\section*{Homogeneity of the free energy from the linearised renormalisation-group map}

Near a fixed point of a renormalisation-group (RG) map with two relevant directions, the singular part of the free energy is a generalised homogeneous function of the two scaling fields, apart from one logarithmic term that can occur when $d/y_t$ is an integer. The critical exponents $\alpha$, $\beta$, $\gamma$, $\delta$ are then fixed by the dimension $d$ and the two RG exponents $y_t$, $y_h$, and they obey two relations. The results hold under premises P1 to P5 below.

\subsection*{Conventions and premises}

A $d$-dimensional lattice carries $N$ spins $s_i$ at temperature $T$. The ordering field $H$ contributes $-H\sum_i s_i$ to the energy. The energy divided by $k_BT$ is written $\mathcal H(s;\mathbf K)$, where the vector $\mathbf K$ collects the dimensionless couplings and $\mathcal H$ contains no spin-independent term. The reduced free energy per site is
\begin{equation}
f(\mathbf K)=-\lim_{N\to\infty}\frac1N\ln Z_N(\mathbf K),\qquad Z_N(\mathbf K)=\sum_s e^{-\mathcal H(s;\mathbf K)},
\end{equation}
and the limit is taken to exist.

\paragraph{P1. Block transformation.} A change of the length scale by a factor $b$ replaces the spins by $N'=N/b^d$ block spins $s'$ through
\begin{equation}\label{eq:block}
e^{-Ng_b(\mathbf K)-\mathcal H(s';\mathbf K')}=\sum_s w_b(s',s)\,e^{-\mathcal H(s;\mathbf K)},\qquad \sum_{s'}w_b(s',s)=1 .
\end{equation}
Here $w_b$ is a non-negative weight, $\mathbf K'=R_b(\mathbf K)$ is the RG map, and $g_b$ is the spin-independent term generated per original site.

\paragraph{P2. Semigroup.} The functions $R_b$ and $g_b$ are defined for all real $b\ge1$ and are smooth in $b$ and $\mathbf K$. The map $R_1$ is the identity, and
\begin{equation}\label{eq:semi}
R_{b'}\bigl(R_b(\mathbf K)\bigr)=R_{bb'}(\mathbf K).
\end{equation}

\paragraph{P3. Fixed point.} There is a point $\mathbf K^*$ with $R_b(\mathbf K^*)=\mathbf K^*$ for all $b$. Let $M_b$ be the Jacobian matrix of $R_b$ at that point, and let $Y=dM_b/db$ at $b=1$. The matrix $Y$ is diagonalisable, with real eigenvalues $y_i$ and eigenvectors $\mathbf e_i$. Two eigenvalues are positive (relevant) and lie in the ranges
\begin{equation}\label{eq:range}
0<y_t<d,\qquad d/2<y_h<d ,
\end{equation}
and the others are negative (irrelevant). Under reversal of all spins, $\mathbf K^*$ and $\mathbf e_t$ are even and $\mathbf e_h$ is odd.

\paragraph{P4. Linearisation.} The scaling fields $u_i$ are defined by $\mathbf K-\mathbf K^*=\sum_i u_i\mathbf e_i$. The map $R_b$ is replaced by its linearisation, and the irrelevant fields are set to zero. The two relevant fields are identified with
\begin{equation}\label{eq:fields}
t=a_t\,\frac{T-T_c}{T_c},\qquad h=a_h\,\frac{H}{k_BT},
\end{equation}
where $T_c$ is the critical temperature. The positive constants $a_t$, $a_h$ are chosen so that the region considered is the square $|t|\le1$, $|h|\le1$. On this square the function $G=\partial g_b/\partial b$ at $b=1$ has an absolutely convergent power series in $t$ and $h$.

\paragraph{P5. Amplitudes.} Define the reduced order parameter, susceptibility and heat capacity by
\begin{equation}
m=-\frac{\partial f}{\partial h},\qquad \chi=\frac{\partial m}{\partial h},\qquad c=-\frac{\partial^2 f}{\partial t^2}\bigg|_{h=0}.
\end{equation}
The functions $m$ and $\chi$ exist for $h>0$ and have finite limits as $h\to0^+$ at $t\ne0$. A subscript $s$ marks the same derivatives of the singular part $f_s$ constructed in Step 4. The amplitudes $m_s(-1,0^+)$, $m_s(0,1)$ and $\chi_s(\pm1,0^+)$ are non-zero. If the constant $A$ introduced below vanishes, $f_s(\pm1,0)$ is non-zero as well.

\medskip
The critical exponents are defined, for $t\to0$ or $h\to0^+$, by
\begin{equation}\label{eq:defs}
\begin{aligned}
c_s&\sim|t|^{-\alpha}, & m(t,0^+)&\sim(-t)^{\beta}\quad(t<0),\\
\chi(t,0^+)&\sim|t|^{-\gamma}, & m(0,h)&\sim h^{1/\delta}.
\end{aligned}
\end{equation}
The notation $X\sim x^p$ means $\ln|X|/\ln x\to p$ as $x\to0^+$. A logarithmic factor therefore leaves an exponent unchanged.

\subsection*{Statement}

\paragraph{(a) Eigenvalues.} The eigenvalues of $M_b$ are $b^{y_i}$, with exponents and eigenvectors independent of $b$.

\paragraph{(b) Homogeneity.} Put $\kappa=d/y_t$. The free energy splits as $f=f_r+f_s$, where $f_r$ is analytic and
\begin{equation}\label{eq:main}
f_s(t,h)=b^{-d}f_s\bigl(b^{y_t}t,\,b^{y_h}h\bigr)+A\,t^{\kappa}\ln b
\end{equation}
for every $b\ge1$ that keeps the image point in the square. If $\kappa$ is an integer, $A$ is the coefficient of $t^\kappa$ in $G(t,0)$. Otherwise $A=0$ and the last term is absent. For $A=0$, Eq.~\eqref{eq:main} is the homogeneity law
\begin{equation}\label{eq:hom}
f_s(t,h)=b^{-d}f_s\bigl(b^{y_t}t,\,b^{y_h}h\bigr).
\end{equation}

\paragraph{(c) Exponents.} For any value of $A$,
\begin{equation}\label{eq:exps}
2-\alpha=\frac{d}{y_t},\qquad \beta=\frac{d-y_h}{y_t},\qquad \gamma=\frac{2y_h-d}{y_t},\qquad \delta=\frac{y_h}{d-y_h}.
\end{equation}
The exponents $\alpha$ and $\gamma$ are the same above and below $T_c$. For $A\ne0$ the leading term of $c_s$ carries a factor $\ln|t|$.

\paragraph{(d) Scaling relations.} The exponents satisfy the Rushbrooke and Widom relations, respectively
\begin{equation}\label{eq:rel}
\alpha+2\beta+\gamma=2,\qquad \gamma=\beta(\delta-1).
\end{equation}

\subsection*{Proof}

\paragraph{Step 1. The semigroup fixes the form of the eigenvalues.}
Differentiate Eq.~\eqref{eq:semi} with respect to $\mathbf K$ at $\mathbf K^*$. Since $R_b(\mathbf K^*)=\mathbf K^*$, both Jacobians in the chain rule are evaluated at the fixed point, and
\begin{equation}
M_{b'}M_b=M_{bb'},\qquad M_1=\mathbf 1 .
\end{equation}
By P2 this may be differentiated with respect to $b'$ at $b'=1$, which gives
\begin{equation}
b\,\frac{dM_b}{db}=YM_b .
\end{equation}
In the variable $\ln b$ this is a linear differential equation with constant coefficients. Its unique solution with $M_1=\mathbf 1$ is $M_b=\exp(Y\ln b)$. Applying the exponential series to an eigenvector of $Y$ yields
\begin{equation}
M_b\,\mathbf e_i=e^{y_i\ln b}\,\mathbf e_i=b^{y_i}\,\mathbf e_i .
\end{equation}
The matrix $Y$ does not depend on $b$, so neither do $y_i$ and $\mathbf e_i$. This proves (a).

The linearised map thus multiplies each scaling field by its own factor, $u_i'=b^{y_i}u_i$. A field that is zero stays zero, so the plane selected in P4 is mapped into itself, with
\begin{equation}
t'=b^{y_t}t,\qquad h'=b^{y_h}h .
\end{equation}
Both $|t'|$ and $|h'|$ are non-decreasing in $b$. If the image lies in the square for some $b$, it does so for all smaller scale factors down to 1.

\paragraph{Step 2. Recursion for the free energy.}
Sum Eq.~\eqref{eq:block} over the block spins. The weights add up to one, so
\begin{equation}
Z_N(\mathbf K)=e^{-Ng_b(\mathbf K)}\,Z_{N'}(\mathbf K').
\end{equation}
Take the logarithm, divide by $-N$, use $N'/N=b^{-d}$ and let $N\to\infty$. With the map of Step 1 the result is
\begin{equation}\label{eq:rec}
f(t,h)=g_b(t,h)+b^{-d}f\bigl(b^{y_t}t,\,b^{y_h}h\bigr).
\end{equation}
Setting $b=1$ shows that $g_1=0$. Reversal of all spins relabels the terms of the partition sum and, by P3, changes $h$ into $-h$ at fixed $t$. Hence $f$ is even in $h$. By Eq.~\eqref{eq:rec}, $g_b$ is then even in $h$, and so is $G$.

\paragraph{Step 3. The spin-independent term.}
Apply Eq.~\eqref{eq:rec} with the factor $b$, and then again with the factor $b'$ to the free energy on its right-hand side. Compare the outcome with a single step by the factor $bb'$. The terms containing $f$ coincide, which leaves
\begin{equation}
g_{bb'}(t,h)=g_b(t,h)+b^{-d}g_{b'}\bigl(b^{y_t}t,\,b^{y_h}h\bigr).
\end{equation}
Differentiation with respect to $b'$ at $b'=1$ gives $b\,\partial g_b/\partial b=b^{-d}G(b^{y_t}t,b^{y_h}h)$. Integrating from $g_1=0$,
\begin{equation}\label{eq:gint}
g_b(t,h)=\int_1^b \lambda^{-d-1}\,G\bigl(\lambda^{y_t}t,\,\lambda^{y_h}h\bigr)\,d\lambda .
\end{equation}
Write the series of P4, and a combination of exponents for each of its terms, as
\begin{equation}
G(t,h)=\sum_{j,n}G_{jn}\,t^jh^n,\qquad \Delta_{jn}=jy_t+ny_h-d ,
\end{equation}
where $j,n\ge0$ and $n$ is even. Absolute convergence on the closed square implies uniform convergence there, so Eq.~\eqref{eq:gint} may be integrated term by term. Each term involves
\begin{equation}
\int_1^b\lambda^{\Delta_{jn}-1}\,d\lambda=
\begin{cases}
(b^{\Delta_{jn}}-1)/\Delta_{jn}, & \Delta_{jn}\ne0,\\
\ln b, & \Delta_{jn}=0 .
\end{cases}
\end{equation}
For $n\ge2$, Eq.~\eqref{eq:range} gives $\Delta_{jn}\ge2y_h-d>0$. A vanishing $\Delta_{jn}$ therefore requires $n=0$ and $j=d/y_t=\kappa$. There is one such term if $\kappa$ is an integer, and none otherwise. With $A=G_{\kappa0}$ in the first case and $A=0$ in the second,
\begin{equation}\label{eq:gser}
g_b(t,h)=\sum_{\Delta_{jn}\ne0}G_{jn}\,t^jh^n\,\frac{b^{\Delta_{jn}}-1}{\Delta_{jn}}+A\,t^\kappa\ln b .
\end{equation}

\paragraph{Step 4. Removal of the regular part.}
Define
\begin{equation}\label{eq:fr}
f_r(t,h)=-\sum_{\Delta_{jn}\ne0}\frac{G_{jn}}{\Delta_{jn}}\,t^jh^n,\qquad f_s=f-f_r .
\end{equation}
Because $y_t$ and $y_h$ are positive, finitely many pairs $(j,n)$ have $|\Delta_{jn}|<1$. The non-zero $|\Delta_{jn}|$ consequently have a positive lower bound. The series for $f_r$ then converges absolutely wherever that for $G$ does, and $f_r$ is analytic inside the square.

Rescaling the fields and multiplying by $b^{-d}$ multiplies the monomial $t^jh^n$ by $b^{\Delta_{jn}}$. It follows that
\begin{equation}
f_r(t,h)-b^{-d}f_r\bigl(b^{y_t}t,b^{y_h}h\bigr)
=\sum_{\Delta_{jn}\ne0}G_{jn}\,t^jh^n\,\frac{b^{\Delta_{jn}}-1}{\Delta_{jn}} .
\end{equation}
By Eq.~\eqref{eq:gser}, the right-hand side equals $g_b-At^\kappa\ln b$. Subtracting this identity from Eq.~\eqref{eq:rec} gives Eq.~\eqref{eq:main} and proves (b).

\paragraph{Step 5. Scaling form and heat capacity.}
The scale factor in Eq.~\eqref{eq:main} is a free real parameter. For $0<|t|\le1$ choose $b=|t|^{-1/y_t}$, which is at least 1 and sends $t$ to $\pm1$. For $|h|\le|t|^{y_h/y_t}$ the image lies in the square, and
\begin{equation}\label{eq:form}
f_s(t,h)=|t|^{\kappa}\,\Phi_\pm\!\left(\frac{h}{|t|^{y_h/y_t}}\right)-\frac{A}{y_t}\,t^\kappa\ln|t| .
\end{equation}
Here $\Phi_\pm(x)=f_s(\pm1,x)$, and the sign is that of $t$. Set $h=0$ and differentiate twice with respect to $t$:
\begin{equation}\label{eq:cs}
c_s=-\kappa(\kappa-1)\,\Phi_\pm(0)\,|t|^{\kappa-2}
+\frac{A}{y_t}\,t^{\kappa-2}\bigl[\kappa(\kappa-1)\ln|t|+2\kappa-1\bigr].
\end{equation}
Equation~\eqref{eq:range} gives $\kappa>1$, so $\kappa(\kappa-1)\ne0$. For $A=0$, $c_s$ is a pure power with a non-zero amplitude by P5. For $A\ne0$, its leading term is the same power multiplied by $\ln|t|$. In both cases, and on both sides of $T_c$, the definition \eqref{eq:defs} gives $\alpha=2-\kappa=2-d/y_t$.

The heat capacity $C$ at $H=0$ is the temperature derivative of the internal energy $-Nk_BT^2\,\partial f/\partial T$. With Eq.~\eqref{eq:fields},
\begin{equation}\label{eq:C}
\frac{C}{Nk_B}=\left(\frac{a_tT}{T_c}\right)^2c-\frac{2a_tT}{T_c}\,\frac{\partial f}{\partial t}.
\end{equation}
By Eq.~\eqref{eq:form}, $\partial f_s/\partial t$ contains one more power of $|t|$ than $c_s$. The leading singular term of $C/(Nk_B)$ is therefore that of $a_t^2c_s$, and it has the same exponent $\alpha$.

\paragraph{Step 6. Order parameter and susceptibility.}
The logarithmic term in Eq.~\eqref{eq:main} does not depend on $h$ and drops out on differentiation with respect to $h$. Each such differentiation brings a factor $b^{y_h}$ by the chain rule:
\begin{equation}\label{eq:m}
m_s(t,h)=b^{\,y_h-d}\,m_s\bigl(b^{y_t}t,\,b^{y_h}h\bigr),
\end{equation}
\begin{equation}\label{eq:chi}
\chi_s(t,h)=b^{\,2y_h-d}\,\chi_s\bigl(b^{y_t}t,\,b^{y_h}h\bigr).
\end{equation}
Choose $b=|t|^{-1/y_t}$ again and let $h\to0^+$. Then
\begin{equation}
\begin{aligned}
m_s(t,0^+)&=(-t)^{(d-y_h)/y_t}\,m_s(-1,0^+)\qquad(t<0),\\
\chi_s(t,0^+)&=|t|^{-(2y_h-d)/y_t}\,\chi_s(\pm1,0^+).
\end{aligned}
\end{equation}
On the critical isotherm $t=0$, with $0<h\le1$, choose instead $b=h^{-1/y_h}$ in Eq.~\eqref{eq:m}:
\begin{equation}
m_s(0,h)=h^{(d-y_h)/y_h}\,m_s(0,1).
\end{equation}
All three amplitudes are finite and non-zero by P5.

It remains to add the regular part. Since $f_r$ is analytic and even in $h$, its contribution to $m$ is $O(h)$, and its contribution to $\chi$ is bounded near the critical point. The first vanishes at $h=0$, so the spontaneous order parameter equals $m_s(t,0^+)$. On the critical isotherm, Eq.~\eqref{eq:range} gives $0<(d-y_h)/y_h<1$, so $m_s$ dominates a term $O(h)$ as $h\to0^+$. The same equation gives $2y_h-d>0$, so $\chi_s$ diverges and dominates a bounded term. Comparison with Eq.~\eqref{eq:defs} now yields $\beta$, $\gamma$ and $\delta$ as in Eq.~\eqref{eq:exps}, which completes (c).

\paragraph{Step 7. Elimination of the RG exponents.}
Insert Eq.~\eqref{eq:exps} into the two combinations of Eq.~\eqref{eq:rel}:
\begin{equation}
\alpha+2\beta+\gamma=2+\frac{-d+2(d-y_h)+(2y_h-d)}{y_t}=2,
\end{equation}
\begin{equation}
\beta(\delta-1)=\frac{d-y_h}{y_t}\cdot\frac{2y_h-d}{d-y_h}=\frac{2y_h-d}{y_t}=\gamma .
\end{equation}
This proves (d).

\subsection*{Illustration: a two-dimensional Ising antiferromagnet}

Take a model antiferromagnet with spins $\sigma_i=\pm1$ on a square lattice and energy
\begin{equation}
E=J\sum_{\langle ij\rangle}\sigma_i\sigma_j-H\sum_i\epsilon_i\sigma_i,\qquad J>0 .
\end{equation}
The first sum runs over nearest-neighbour pairs, and $\epsilon_i=\pm1$ labels the two sublattices. Neighbours have $\epsilon_i\epsilon_j=-1$, so the substitution $s_i=\epsilon_i\sigma_i$ gives $E=-J\sum_{\langle ij\rangle}s_is_j-H\sum_is_i$. The ordering field $H$ is thus a staggered field, and $m$ and $\chi$ are proportional to the staggered magnetisation and the staggered susceptibility.

Describe the critical region by P1 to P5 with $d=2$ and the assumed exponents $y_t=1$ and $y_h=15/8=1.875$, which satisfy Eq.~\eqref{eq:range}. The numbers that follow belong to this model. Equation~\eqref{eq:exps} gives
\begin{equation}
\alpha=0,\qquad \beta=\tfrac18,\qquad \gamma=\tfrac74,\qquad \delta=15 ,
\end{equation}
so that $\alpha+2\beta+\gamma=0+\tfrac14+\tfrac74=2$ and $\beta(\delta-1)=\tfrac{14}{8}=\gamma$.

Here $\kappa=2$ is an integer, and the logarithmic term must be kept. Equation~\eqref{eq:cs} becomes
\begin{equation}
c_s=A\,(2\ln|t|+3)-2\Phi_\pm(0).
\end{equation}
Onsager's solution for the infinite square lattice at $H=0$ fixes the coefficient. It gives $C/(Nk_B)=-(8K_c^2/\pi)\ln|1-T/T_c|+O(1)$ as $T\to T_c$, where $K_c=J/(k_BT_c)=\tfrac12\ln(1+\sqrt2)=0.4407$. Matching the logarithms through Eq.~\eqref{eq:C} yields
\begin{equation}
a_t^2A=-\frac{4K_c^2}{\pi}=-0.247.
\end{equation}
Thus $A\ne0$, and $\alpha=0$ stands for a logarithmic divergence.

Compared with the leading term $2a_t^2A\ln|1-T/T_c|$, which is a straight line on the logarithmic axis of the figure, Onsager's full $C/(Nk_B)$ at $H=0$ bends away only far from $T_c$. As $T\to T_c$, its branches above and below $T_c$ merge and run parallel to that line, with the same coefficient $2a_t^2A=-0.495$ of the logarithm on both sides. The remaining constant offset is the $O(1)$ term.

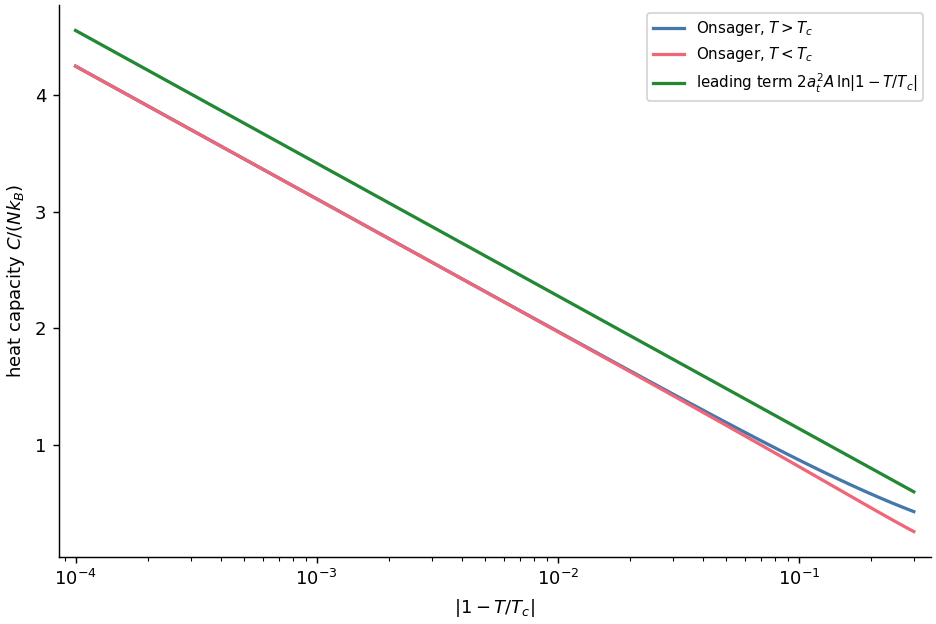

Now move from a state $(t,h)$ in the square to the state $(b^{-y_t}t,\,b^{-y_h}h)$, with $b=10$. The distance from $T_c$ is multiplied by 0.10 and the reduced staggered field by 0.0133. By Eqs.~\eqref{eq:m} and \eqref{eq:chi}, $m_s$ is multiplied by $b^{-1/8}=0.750$ and $\chi_s$ by $b^{7/4}=56.2$, whatever the starting state. At $H=0$ and in the limit $t\to0$, the same step raises the heat capacity per site by the fixed amount
\begin{equation}
\frac{\Delta C}{N}=-2a_t^2A\,k_B\ln b=1.14\,k_B .
\end{equation}